# Maximum density of silver islands on hot MgO when most adatoms desorb

## Question

I'm modelling silver evaporated onto a flat, defect-free MgO terrace at 800 K. The flux is $F$ = 10¹⁵ cm⁻² s⁻¹. Most adatoms desorb, and the islands grow from atoms that land directly on them. All the material parameters below are assumed model values, not measured data for Ag on MgO:

| Assumed parameter | Value |
|---|---|
| adsorption site density $N_0$ (square lattice) | 10¹⁵ cm⁻² |
| attempt frequency $\nu$, for hops and desorption | 10¹³ s⁻¹ |
| desorption energy $E_a$ | 0.5 eV |
| diffusion barrier $E_d$ | 0.2 eV |
| atomic volume $\Omega$ in an island | 0.017 nm³ |
| capture number $\sigma_1$ | 3 |
| critical size $i$ | 1 (a pair is already stable) |

I count islands that have not yet touched a neighbour.

1. What is their maximum density, and when is it reached?
2. By what factor does the maximum change at 850 K and the same flux?
3. What flux at 850 K restores the original maximum?

I'd like to see where the exponents come from for general $i$.

## Answer

The maximum is set by a competition between the nucleation rate $J$ per free area and the speed $v$ at which island edges advance. I'll find these two rates, then count the islands.

### Premises

- Adatoms on free terrace have the steady density set by deposition and desorption.
- Clusters of up to $i$ atoms are in equilibrium with the adatoms. Larger clusters lose no atoms.
- Islands are hemispheres that keep every atom landing on them. Capture of diffusing adatoms is left out of their growth.
- After contact, islands do not reshape, and their free edges keep advancing at $v$.

Energies $E_a$ and $E_d$ are positive barriers. $E_i$ is the positive binding energy of the critical cluster, with $E_1=0$.

### Step 1: nucleation rate

An adatom stays for $\tau_a=\nu^{-1}e^{E_a/kT}$, so

$$n_1=F\tau_a=\frac{F}{\nu}e^{E_a/kT}.$$

On a square lattice with site area $1/N_0$ and total hop rate $\nu e^{-E_d/kT}$,

$$D=\frac{\nu}{4N_0}e^{-E_d/kT}.$$

For a dilute lattice gas in equilibrium, Walton's relation gives the density of critical clusters:

$$\frac{n_i}{N_0}=C_i\left(\frac{n_1}{N_0}\right)^i e^{E_i/kT},$$

where $C_i$ counts cluster configurations per site and $C_1=1$. A critical cluster becomes stable when it captures one more adatom, so

$$J=\sigma_i D n_1 n_i=\frac{\sigma_i C_i}{4}\,F\left(\frac{F}{N_0\nu}\right)^i e^{[E_i+(i+1)E_a-E_d]/kT}.$$

With your data:

- $\tau_a$ = 1.41 × 10⁻¹⁰ s
- $n_1$ = 1.41 × 10⁵ cm⁻²
- $D$ = 1.37 × 10⁻⁴ cm² s⁻¹
- $J$ = 8.22 × 10⁶ cm⁻² s⁻¹

### Step 2: edge speed

A hemisphere of radius $r$ intercepts $F\pi r^2$ atoms per unit time. Its volume is $2\pi r^3/3$, hence

$$2\pi r^2\frac{dr}{dt}=\Omega F\pi r^2
\quad\Rightarrow\quad v=\frac{dr}{dt}=\frac{F\Omega}{2}.$$

This gives $v$ = 0.0850 nm s⁻¹. The speed does not depend on $r$.

### Step 3: islands that have not touched

Take an island born at time $s$ and observed at time $t$. A neighbour born at $s'$ touches it if their centres are closer than the sum of their radii, $v(2t-s-s')$.

Let nucleation attempts occur randomly at rate $J$ everywhere, and discard those on covered ground. Attempts inside the island's own footprint, of radius $v(s'-s)$ for $s'>s$, must not count against it. An attempt covered by another island needs no correction: by the triangle inequality, if the attempt lies within touching range, so does the island covering it.

The expected number of disqualifying attempts is therefore

$$\begin{aligned}
m&=\pi Jv^2\left[\int_0^t(2t-s-s')^2ds'-\int_s^t(s'-s)^2ds'\right]\\
&=\frac{\pi Jv^2}{3}\left[(2t-s)^3-2(t-s)^3\right].
\end{aligned}$$

For Poisson attempts, the probability of having none is $e^{-m}$. Put $t-s=yt$ and integrate over birth times:

$$N(t)=Jt\int_0^1 \exp\left[-\frac{\pi Jv^2t^3}{3}q(y)\right]dy,\qquad q(y)=(1+y)^3-2y^3.$$

With the dimensionless time $\theta=t(Jv^2)^{1/3}$, this becomes

$$N=\left(\frac{J}{v}\right)^{2/3}g(\theta),\qquad
g(\theta)=\theta\int_0^1e^{-\pi\theta^3q(y)/3}dy.$$

Since $q\ge1$ on the interval, $g$ vanishes at both small and large $\theta$, so there is a maximum between them. Setting $g'(\theta)=0$ gives

$$\int_0^1\left[1-\pi\theta^3q(y)\right]e^{-\pi\theta^3q(y)/3}dy=0.$$

The numerical solution is $\theta_m$ = 0.4727, with $g_m=g(\theta_m)$ = 0.3343.

### Step 4: the general result

Insert $J$ and $v$:

$$\boxed{N_{\max}=g_m\left(\frac{\sigma_iC_i}{2\Omega}\right)^{2/3}
\left(\frac{F}{N_0\nu}\right)^{2i/3}
\exp\left\{\frac{2}{3}\,\frac{E_i+(i+1)E_a-E_d}{kT}\right\}}$$

The ratio $F/(N_0\nu)$ is dimensionless, and $\Omega^{-2/3}$ supplies the inverse area. For constant $\sigma_i$, $C_i$ and $\nu$, the flux exponent is $2i/3$.

The power $2/3$ comes from the two rates: islands nucleate for a time of order $N^{-1/2}/v$, so $N\sim JN^{-1/2}/v$ and $N^{3/2}\sim J/v$.

### Your numbers

**1. Maximum density.** For $i=1$, the exponent contains $2E_a-E_d$ = 0.800 eV, and

$N_{\max}$ = **3.27 × 10⁹ cm⁻²**.

It is reached at

$$t_m=\frac{\theta_m}{(Jv^2)^{1/3}},$$

which is **562 s**. The oldest islands then have radius $vt_m$ = 47.8 nm.

**2. Higher temperature.** At fixed flux,

$$\frac{N_{\max}(T_2)}{N_{\max}(T)}=\exp\left[\frac{2(2E_a-E_d)}{3k}\left(\frac1{T_2}-\frac1T\right)\right].$$

The factor is **0.634**, so the maximum falls to 2.07 × 10⁹ cm⁻². Faster desorption lowers the adatom density, and in this model that outweighs the faster diffusion.

**3. Restoring the density.** For $i=1$, the maximum depends on flux and temperature through $Fe^{(2E_a-E_d)/kT}$. Keeping that product fixed requires

$$F_2=F\exp\left[\frac{2E_a-E_d}{k}\left(\frac1T-\frac1{T_2}\right)\right],$$

or **1.98 × 10¹⁵ cm⁻² s⁻¹**.

How does the density of untouched islands rise and fall in these three cases? The curves show $N(t)$ at 800 K and 850 K with the original flux $F$, and at 850 K with $F_2$, all other parameters being unchanged. Heating alone makes the peak lower and later, while the flux $F_2$ restores its height but brings it forward to 284 s.

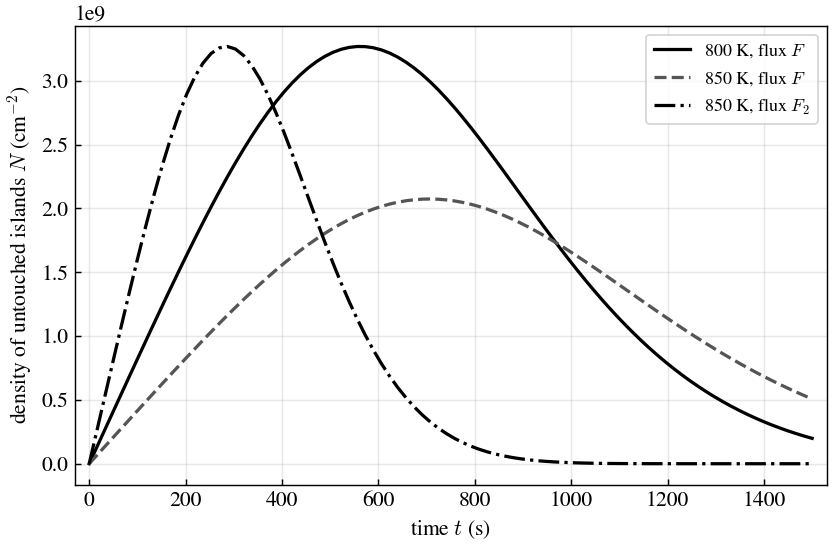

### Is direct impingement the main supply?

An adatom's diffusion length is $x_s=\sqrt{D\tau_a}$ = 1.39 nm at 800 K. Around an isolated island that absorbs adatoms at its edge, the steady density obeys

$$D\nabla^2n-\frac{n}{\tau_a}+F=0,\qquad n(r)=0,\qquad n(\infty)=F\tau_a.$$

Its solution gives an inflow $Fx_sK_1(r/x_s)/K_0(r/x_s)$ per edge length, where $K_0$ and $K_1$ are modified Bessel functions. Multiplying by $2\pi r$ and dividing by the direct supply $F\pi r^2$ gives

$$\frac{\text{diffusive supply}}{\text{direct supply}}=\frac{2x_s}{r}\,\frac{K_1(r/x_s)}{K_0(r/x_s)}.$$

For the oldest islands at $t_m$, this ratio is 0.0591, so direct impingement dominates their growth. By direct impingement alone, a new island outgrows $x_s$ in $x_s/v$ = 16.4 s, a small part of $t_m$.